# Critical crystallite size for the tetragonal phase of hafnia and zirconia

A crystallite can take one of two crystal structures, monoclinic (m) or tetragonal (t). Below the bulk transition temperature, the tetragonal one costs more free energy in the bulk and less at the surface. This guide derives the diameter at which the two costs balance, then the transition temperature of a crystallite of given diameter, and then applies both to an alloy. At each **Predict**, stop and write down your answer before reading on.

## 1. Premises and conventions

1. The two phases are compared at the same composition, the same number of formula units, the same temperature $T$ and the same external pressure. "Stable" means having the lower Gibbs free energy of these two phases.
2. A formula unit occupies the same volume in both phases. The crystallite is a sphere of diameter $d$ in either phase, so the two spheres have equal volume.
3. The free energy of a crystallite in phase $p$ is a bulk term plus a surface term, with no elastic or electrostatic term:
$$G_p = g_p V + \gamma_p A .$$
Here $g_p$ is the bulk Gibbs free energy per volume and $\gamma_p$ the surface free energy per area.
4. $\gamma_p$ is isotropic and independent of $d$ and $T$, and $\gamma_m>\gamma_t$.
5. The bulk phases have equal heat capacities per volume. Their free energies are equal at the bulk transition temperature $T_b$, and the tetragonal phase has the higher enthalpy.

The differences are defined so that each is positive where the phases compete:
$$\Delta\gamma=\gamma_m-\gamma_t,\qquad \Delta g=g_t-g_m,\qquad \Delta h=h_t-h_m .$$
Note the opposite order of the phases in $\Delta\gamma$.

## 2. The free energy difference of two spheres

**Predict:** how do the bulk and surface terms scale with $d$, and which of them wins in a small crystallite?

The volume is a sum of spherical shells, and the area is that of the outermost shell:
$$V=\int_0^{d/2}4\pi r^2\,dr=\frac{\pi d^3}{6},\qquad A=4\pi\left(\frac d2\right)^2=\pi d^2 .$$

Inserting these into premise 3 and subtracting gives
$$G_t-G_m=\frac{\pi d^3}{6}(g_t-g_m)+\pi d^2(\gamma_t-\gamma_m)
=\frac{\pi d^3}{6}\Delta g-\pi d^2\Delta\gamma .$$

The bulk term grows as $d^3$ and the surface term as $d^2$. Their ratio is proportional to $d$, so the surface term wins when $d$ is small enough.

## 3. The critical diameter

**Predict:** for $\Delta g>0$, at which diameter does the difference change sign?

Take out the positive factor $\pi d^2$:
$$G_t-G_m=\pi d^2\left(\frac{d\,\Delta g}{6}-\Delta\gamma\right).$$

The sign is that of the bracket. The bracket increases with $d$ and vanishes at

$$\boxed{d_c=\frac{6\,(\gamma_m-\gamma_t)}{g_t-g_m}}$$

For $d<d_c$ the tetragonal crystallite has the lower free energy. For $d>d_c$ the monoclinic one has. With this diameter the difference reads
$$G_t-G_m=\pi d^2\,\Delta\gamma\left(\frac{d}{d_c}-1\right).$$

If $\Delta g\le 0$, the bracket is negative at every $d$. The tetragonal phase is then stable at every size, and there is no critical diameter.

## 4. Why the factor is 6 and not 4

**Predict:** suppose you equate the free energies of *adding* a little material to each crystallite, instead of the total free energies. Do you find the same diameter?

The free energy per added volume is
$$\frac{dG_p}{dV}=g_p+\gamma_p\frac{dA/dd}{dV/dd}
=g_p+\gamma_p\frac{2\pi d}{\pi d^2/2}=g_p+\frac{4\gamma_p}{d}.$$

Equating it for the two phases gives $d=4\Delta\gamma/\Delta g=\tfrac23 d_c$, a different diameter. Its meaning follows from the difference in section 3. Put $u=d/d_c$, so that $G_t-G_m$ is proportional to $u^2(u-1)$. The derivative $3u^2-2u$ vanishes for $u>0$ at $u=\tfrac23$, and it changes there from negative to positive. At $\tfrac23 d_c$ the tetragonal crystallite therefore has its greatest advantage in total free energy.

The question here concerns a fixed amount of material that takes one structure or the other. Premise 1 calls for the totals, and the totals give the factor 6.

## 5. The bulk difference as a function of temperature

**Predict:** with equal heat capacities, what curve does $\Delta g$ follow against $T$?

At constant pressure the enthalpy and entropy differences per volume obey
$$\frac{d\Delta h}{dT}=\Delta c_p=0,\qquad \frac{d\Delta s}{dT}=\frac{\Delta c_p}{T}=0 .$$
Both are constants, so $\Delta g=\Delta h-T\Delta s$ is a straight line. Equality of the bulk phases at $T_b$ fixes its slope:
$$0=\Delta h-T_b\Delta s\quad\Rightarrow\quad \Delta s=\frac{\Delta h}{T_b}.$$
Hence
$$\Delta g(T)=\Delta h\left(1-\frac{T}{T_b}\right).$$

Since $\Delta h>0$, the bulk is monoclinic below $T_b$ and tetragonal above it. Below $T_b$ the critical diameter becomes
$$d_c(T)=\frac{d_0}{1-T/T_b},\qquad d_0=\frac{6\,\Delta\gamma}{\Delta h}.$$
It starts from $d_0$ at $T=0$, rises with temperature and diverges as $T$ approaches $T_b$ from below.

## 6. The transition temperature of a crystallite

**Predict:** now hold $d$ fixed and vary $T$. Does a smaller crystallite transform at a higher or a lower temperature?

The two crystallites have equal free energy when the bracket of section 3 vanishes:
$$\frac d6\,\Delta h\left(1-\frac{T}{T_b}\right)=\Delta\gamma .$$
Divide by $d\,\Delta h/6$ to get $1-T/T_b=6\Delta\gamma/(\Delta h\,d)$, and solve for the temperature:

$$\boxed{T(d)=T_b\left[1-\frac{6\,(\gamma_m-\gamma_t)}{\Delta h\,d}\right]=T_b\left(1-\frac{d_0}{d}\right)}$$

The transition temperature falls as the crystallite shrinks, in proportion to $1/d$. The crystallite is tetragonal above $T(d)$ and monoclinic below it, because the bracket decreases as $T$ rises.

The formula gives a positive temperature for $d>d_0$. For $d\le d_0$ the tetragonal phase is stable at every $T>0$, and no transition remains.

## 7. Alloying with linearly interpolated energies

Let $x$ be the zirconium fraction in $\mathrm{Hf}_{1-x}\mathrm{Zr}_x\mathrm{O}_2$, and let H and Z label the end members $\mathrm{HfO_2}$ and $\mathrm{ZrO_2}$. One more premise is needed: at each temperature, $\Delta g$ and $\Delta\gamma$ are linear in $x$. A free energy of mixing that is the same in both phases is compatible with this, since it cancels in $\Delta g$.

**Predict:** is the bulk transition temperature of the alloy also linear in $x$?

Insert the straight line of section 5 for each end member:
$$\Delta g(x,T)=(1-x)\,\Delta h_H\left(1-\frac{T}{T_H}\right)+x\,\Delta h_Z\left(1-\frac{T}{T_Z}\right).$$
Collect the part without $T$ and the factor of $-T$:
$$\Delta h(x)=(1-x)\Delta h_H+x\,\Delta h_Z,\qquad
\Delta s(x)=(1-x)\frac{\Delta h_H}{T_H}+x\frac{\Delta h_Z}{T_Z}.$$
The alloy thus obeys the same law as a pure oxide, with
$$T_b(x)=\frac{\Delta h(x)}{\Delta s(x)} .$$
This is a ratio of two linear functions, so in general it is not linear in $x$. The energies are to be interpolated first and the temperature computed afterwards.

The same holds for the critical diameter. Write $6\Delta\gamma_i=d_i\,\Delta g_i$ for each end member $i$, where $d_i$ is its critical diameter at the temperature considered. Then
$$d_c(x)=\frac{(1-x)\Delta g_H\,d_H+x\,\Delta g_Z\,d_Z}{(1-x)\Delta g_H+x\,\Delta g_Z}.$$
Below both bulk transition temperatures the weights are positive for $0<x<1$, and $d_c(x)$ is a weighted mean of $d_H$ and $d_Z$. At $x=\tfrac12$ its distance from the plain average is
$$d_c-\frac{d_H+d_Z}{2}=\frac{(\Delta g_H-\Delta g_Z)(d_H-d_Z)}{2(\Delta g_H+\Delta g_Z)} .$$
If the end member with the larger $\Delta g$ has the smaller critical diameter, the alloy lies below the average.

## 8. Numerical illustration: a model $\mathrm{Hf_{1/2}Zr_{1/2}O_2}$ crystallite

Consider a crystallite of diameter 8 nm, annealed at 700 K and cooled to 300 K. The end-member parameters in the table are assumed, so the results belong to this model.

| Assumed parameter | $\mathrm{HfO_2}$ | $\mathrm{ZrO_2}$ |
|---|---:|---:|
| $\Delta h$ (J/cm³) | 450 | 300 |
| $T_b$ (K) | 2000 | 1400 |
| $\Delta\gamma$ (J/m²) | 0.3 | 0.4 |

**Predict:** which phase is stable at each of the two temperatures?

*Interpolate the energies.* At $x=\tfrac12$:

- $\Delta h$ = 375 J/cm³
- $\Delta s$ = 0.220 J/(cm³ K)
- $\Delta\gamma$ = 0.350 J/m²

*Find the bulk transition temperature and the limiting diameter.* The ratio $\Delta h/\Delta s$ gives $T_b$ = 1707 K, and $6\Delta\gamma/\Delta h$ gives $d_0$ = 5.60 nm.

*Evaluate the critical diameter and the free energy difference at both temperatures.*

| $T$ (K) | $\Delta g$ (J/cm³) | $d_c$ (nm) | $G_t-G_m$ per crystallite (eV) |
|---:|---:|---:|---:|
| 700 | 221 | 9.49 | −69.0 |
| 300 | 309 | 6.79 | 78.0 |

At the annealing temperature the crystallite is smaller than $d_c$, and the tetragonal phase is stable. After cooling it is larger than $d_c$, and the monoclinic phase is stable.

*Locate the change.* The second boxed formula gives $T(d)$ = 512 K, which lies between the two temperatures.

*Compare with the end members.* At 300 K the critical diameters are 4.71 nm for the model $\mathrm{HfO_2}$ and 10.2 nm for the model $\mathrm{ZrO_2}$. Their average is 7.44 nm. The alloy value of 6.79 nm lies below it, as section 7 requires when the end member with the larger $\Delta g$ has the smaller $d_c$.

The comparison with the end members is extended to other temperatures by plotting $d_c(T)$ for the alloy and both model oxides, with the parameters of the table held fixed. A crystallite is tetragonal where its diameter lies below the curve for its composition, and monoclinic where it lies above. The alloy curve crosses the horizontal line at $d$ = 8 nm at the transition temperature 512 K, so this crystallite is monoclinic to the left of the crossing and tetragonal to the right.

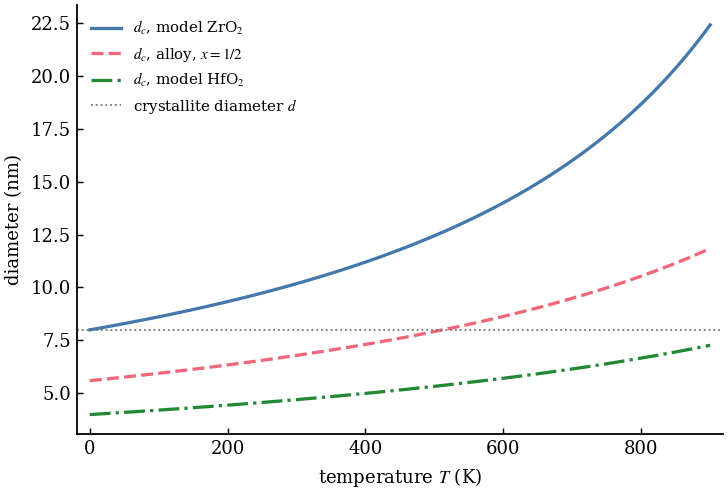

In this model, a crystallite that is to remain the stable tetragonal phase down to 300 K must therefore have a diameter below 6.79 nm.